# Margin comments on the energy penalty of high conversion

> Let the electrons lose the same energy per unit volume everywhere in a source while the feed molecule alone is depleted. At conversion $X$ an F atom then costs $c_0/(1-X)$ in a stirred source and $c_0\ln[1/(1-X)]/X$ in plug flow, where $c_0$ is the cost at low conversion.

**Conventions for all comments.** The source runs in steady state at uniform pressure and gas temperature.

- $n$ is the number density of the feed molecule, and $n_0$ is its inlet value.
- $Q$ is the volume flow. It is constant through the source, except in comment 6.
- $V$ is the plasma volume.
- $X$ is the fraction of the incoming feed molecules that is dissociated.
- $\kappa=k\,n_e$ is the dissociation frequency of one feed molecule, with rate coefficient $k$ and electron density $n_e$.
- $p$ is the power that the electrons lose per unit volume.

Both $\kappa$ and $p$ are uniform in the source. Each dissociated feed molecule releases $\nu$ F atoms, its fragment releases no more, and no F atom recombines. "Cost" means electron energy per F atom.

## 1. Beside "an F atom then costs": what is being averaged?

**Problem.** Express the cost $c$ through the volume average $\langle n\rangle$ of the feed density, without saying how the gas flows. Identify $c_0$.

**Solution.** A volume element $dV$ holds $n\,dV$ feed molecules and releases $\nu\kappa n\,dV$ F atoms per unit time. The whole source therefore makes F atoms at the rate

$$\dot N_F=\nu\kappa\int n\,dV=\nu\kappa V\langle n\rangle .$$

The electrons lose the power $pV$. Dividing the power by the rate gives

$$c=\frac{pV}{\nu\kappa V\langle n\rangle}=c_0\,\frac{n_0}{\langle n\rangle},\qquad c_0=\frac{p}{\nu\kappa n_0}.$$

As $X\to0$ the density tends to $n_0$ throughout the source, so $c\to c_0$. This identifies $c_0$ as the low-conversion cost.

The flow pattern enters through $\langle n\rangle$ alone. Depleted gas takes as much power per volume as fresh gas and returns fewer F atoms. The two formulas of the result are thus two values of one average.

## 2. Beside "stirred source": why does the exit set the price?

**Problem.** Find $\langle n\rangle$, the cost and the required volume for a perfectly mixed source.

**Solution.** Perfect mixing makes the density uniform, so the gas inside has the composition of the gas that leaves. With constant $Q$ the outgoing density is $n_0(1-X)$, hence $\langle n\rangle=n_0(1-X)$ and

$$c_{\rm s}=\frac{c_0}{1-X}.$$

The volume follows from the balance of feed molecules. The number lost per unit time, $Qn_0X$, equals the number dissociated, $\kappa n_0(1-X)V$:

$$\frac{\kappa V}{Q}=\frac{X}{1-X}.$$

The power $pV$ divided by the F rate $\nu Qn_0X$ returns the same $c_{\rm s}$, which confirms the average. A fresh molecule is diluted to the exit density as soon as it enters, so every F atom is made at the exit price.

## 3. Beside "plug flow": where does the logarithm come from?

**Problem.** Repeat the calculation for a source without mixing along the flow. Show that for $0<X<1$ it is cheaper than the stirred source, and compare the first corrections at small $X$.

**Solution.** Let $v$ be the plasma volume that a slice of gas has already passed. Its feed balance is $Q\,dn=-\kappa n\,dv$, so

$$n(v)=n_0e^{-\kappa v/Q}.$$

At the exit $n(V)=n_0(1-X)$, which fixes the volume:

$$\frac{\kappa V}{Q}=\ln\frac{1}{1-X}\equiv L .$$

The average density is

$$\langle n\rangle=\frac{n_0}{V}\int_0^V e^{-\kappa v/Q}\,dv=n_0\,\frac{1-e^{-L}}{L}=n_0\,\frac{X}{L},$$

and comment 1 gives

$$c_{\rm p}=c_0\,\frac{L}{X}=\frac{c_0}{X}\ln\frac{1}{1-X}.$$

Upstream of the exit the density is higher than at the exit. The average therefore exceeds $n_0(1-X)$, and $c_{\rm p}<c_{\rm s}$.

The logarithm can also be read as an average of prices:

$$c_{\rm p}=\frac1X\int_0^X\frac{c_0}{1-x}\,dx .$$

Each small step of conversion is paid at the price of the local composition, and the price $c_0/(1-X)$ is reached at the exit. For small $X$,

$$\frac{c_{\rm s}}{c_0}=1+X+\dots,\qquad \frac{c_{\rm p}}{c_0}=1+\frac X2+\dots$$

To first order, plug flow carries half the penalty of the stirred source.

## 4. Beside "conversion $X$": which knob is turned?

**Problem.** Conversion can be raised by a larger volume, a smaller flow or a higher electron density. The last of these changes $p$. Does the result survive? What happens to the F output of a given source when its flow is throttled?

**Solution.** Let each electron lose the power $\theta$, so that $p=n_e\theta$. With $\kappa=kn_e$,

$$c_0=\frac{n_e\theta}{\nu kn_en_0}=\frac{\theta}{\nu kn_0}.$$

The electron density cancels. If $\theta$, $k$ and $n_0$ do not change with the knob, all three ways of reaching a given $X$ lead to the same cost. Between two operating points it is enough that $p/(\kappa n_0)$ stays the same.

Now keep $V$, $p$ and $\kappa$ and reduce $Q$. The power $pV$ is constant, so the F output is $pV/c$:

$$\dot N_{F,\rm s}=\nu\kappa n_0V\,(1-X),\qquad \dot N_{F,\rm p}=\nu\kappa n_0V\,\frac{X}{L}.$$

Both fall as $X$ rises. For plug flow this follows from comment 3: $L/X$ is the average of the increasing function $1/(1-x)$ over $0<x<X$, so it grows with $X$. Throttling uses the feed more fully and yields fewer F atoms per second. The energy penalty then appears as lost output at constant power.

## 5. Beside "$c_0/(1-X)$": average price or price of the next atom?

**Problem.** At fixed feed flow, raise $X$ by enlarging the source. Find the energy per *additional* F atom in both flow patterns, and then the mean cost of the atoms gained between $X_1$ and $X_2$.

**Solution.** The powers are $pV$ with the volumes of comments 2 and 3:

$$P_{\rm s}=\frac{pQ}{\kappa}\,\frac{X}{1-X},\qquad P_{\rm p}=\frac{pQ}{\kappa}\ln\frac1{1-X}.$$

The F rate is $\nu Qn_0X$ in both. Dividing $dP/dX$ by $\nu Qn_0$ gives the marginal costs

$$m_{\rm s}=\frac{c_0}{(1-X)^2},\qquad m_{\rm p}=\frac{c_0}{1-X}.$$

The second factor $1/(1-X)$ in the stirred source has a direct cause. Added volume makes F atoms at the rate $\nu\kappa n_0(1-X)$ per unit volume. It also lowers the feed density in all the volume already there, which costs $\nu\kappa n_0X(1-X)$ per unit of added volume. The net gain is

$$\nu\kappa n_0(1-X)-\nu\kappa n_0X(1-X)=\nu\kappa n_0(1-X)^2 .$$

In plug flow, volume added at the exit leaves the upstream gas unchanged, so no such loss occurs.

For a finite step the mean costs of the gained atoms are

$$\bar m_{\rm s}=\frac{c_0}{(1-X_1)(1-X_2)},\qquad \bar m_{\rm p}=\frac{c_0}{X_2-X_1}\ln\frac{1-X_1}{1-X_2}.$$

These expressions, and not the average costs $c_{\rm s}$ and $c_{\rm p}$, price the step from $X_1$ to $X_2$. The marginal costs differ by the factor $1/(1-X)$, which grows without bound as $X\to1$.

Marginal and average costs are compared in the figure for both flow patterns, in units of $c_0$ and against $X$, with $Q$, $n_0$, $p$ and $\kappa$ held fixed. The middle curve serves twice, because the next atom in plug flow costs as much as the average atom in the stirred source. On the logarithmic cost axis the three curves start together at small $X$ and spread apart as $X$ rises.

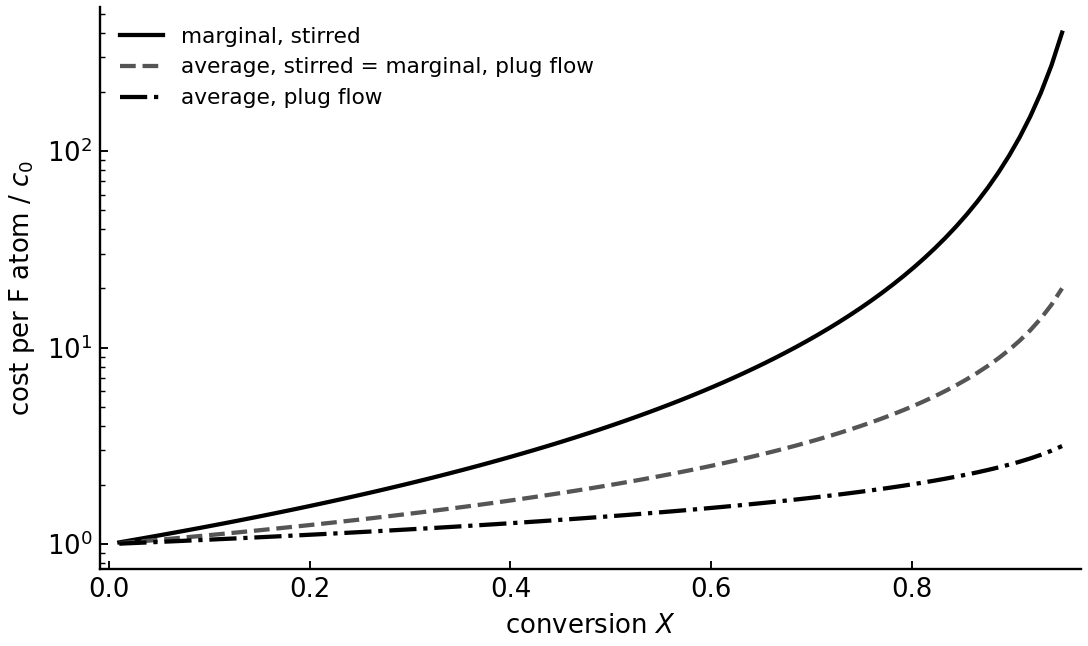

## 6. Beside "the feed molecule alone is depleted": what does dilution buy?

**Problem.** Dilution supports two premises: constant volume flow, and an energy loss that does not depend on the feed. Relax them one at a time. (a) Let SF$_6$ enter at mole fraction $y$ and break into one fragment and $\nu$ F atoms, at constant pressure and temperature. (b) Return to constant flow, let $p$ be the loss to argon alone, and let the electrons lose a further energy $E$ to the feed for each dissociation.

**Solution.** (a) Each dissociation adds $\nu$ particles. Per particle that enters, $1+\nu yX$ particles are present at conversion $X$, so the volume flow is $Q_0(1+\varepsilon X)$ with $\varepsilon=\nu y$. The feed density becomes

$$n=n_0\,\frac{1-X}{1+\varepsilon X}.$$

With $p$ and $\kappa$ held fixed, the stirred cost is

$$\frac{c_{\rm s}}{c_0}=\frac{1+\varepsilon X}{1-X}.$$

In plug flow the slice balance is $Q_0n_0\,dx=\kappa n\,dv$. Integration gives the volume, and division by $X$ gives the cost:

$$\frac{c_{\rm p}}{c_0}=\frac1X\int_0^X\frac{1+\varepsilon x}{1-x}\,dx=(1+\varepsilon)\frac LX-\varepsilon .$$

Both return to the earlier results as $\varepsilon\to0$.

(b) The total power is $pV+E\kappa V\langle n\rangle$. Divided by $\nu\kappa V\langle n\rangle$ it gives

$$c=c_0\,\frac{n_0}{\langle n\rangle}+\frac E\nu .$$

The penalty multiplies the loss to argon. The loss to the feed disappears together with the feed and adds a constant. This constant is the same for both flow patterns, so it pulls the ratio $c_{\rm s}/c_{\rm p}$ towards 1. The two formulas of the result are recovered when $E/\nu$ is small compared with $c_0$.

## 7. Beside the whole result: dilute SF$_6$ in Ar at $X=0.90$

**Problem.** A model source is fed with SF$_6$ in argon. All of the following are assumed parameters:

- pressure 400 Pa and gas temperature 1000 K
- SF$_6$ mole fraction $y=0.01$ at the inlet
- total inlet flow 2 × 10²¹ particles per second
- $p=1$ W/cm³ and $\kappa=500$ s⁻¹
- $\nu=2$, that is, SF$_6\to$ SF$_4$ + 2 F

Compare the stirred source with plug flow at $X=0.90$. Price the step from $X_1=0.85$ to this conversion, and apply both corrections of comment 6 with an assumed $E=10$ eV.

**Solution.** The ideal gas law gives the inlet feed density

$$n_0=\frac{yP}{k_BT}=2.90 × 10¹⁴\ \text{cm}^{-3},$$

where $P$ is the gas pressure. The low-conversion cost is $c_0=p/(\nu\kappa n_0)=21.5$ eV per F atom. The inlet volume flow is $Q=6.90 \times 10^{4}$ cm³/s, and both sources deliver 3.60 × 10¹⁹ F atoms per second.

With $L=\ln[1/(1-X)]=2.30$, comments 2, 3 and 5 give:

| Quantity | Stirred | Plug flow |
|---|---|---|
| $\kappa V/Q$ | 9 | 2.30 |
| Plasma volume (cm³) | 1240 | 318 |
| Electron power (W) | 1240 | 318 |
| Average cost, in units of $c_0$ | 10 | 2.56 |
| Average cost (eV per F atom) | 215 | 55.1 |
| Mean cost of the step $X_1\to X$, in units of $c_0$ | 66.7 | 8.11 |
| Marginal cost at $X$, in units of $c_0$ | 100 | 10 |

For the same F output the stirred source needs 3.91 times the energy of plug flow. For the atoms gained in the last step the factor is 8.22, and for the next atom it is 10. The factors 3.91 and 10 depend on $X$ alone, and the step factor depends on $X_1$ and $X$. None of them depends on the assumed pressure, power density or dissociation frequency. The values in eV, cm³ and W belong to the model.

*Correction for added particles.* Here $\varepsilon=\nu y=0.0200$. The average cost rises by 1.80 % in the stirred source and by 1.22 % in plug flow.

*Correction for the loss to the feed.* Now $p$ counts the argon loss alone, and $E/\nu=5$ eV is added to each average cost. The totals are 220 eV for the stirred source and 60.1 eV for plug flow. Their ratio is 3.67 instead of 3.91.

In this model the stirred source remains the dearer one under either correction.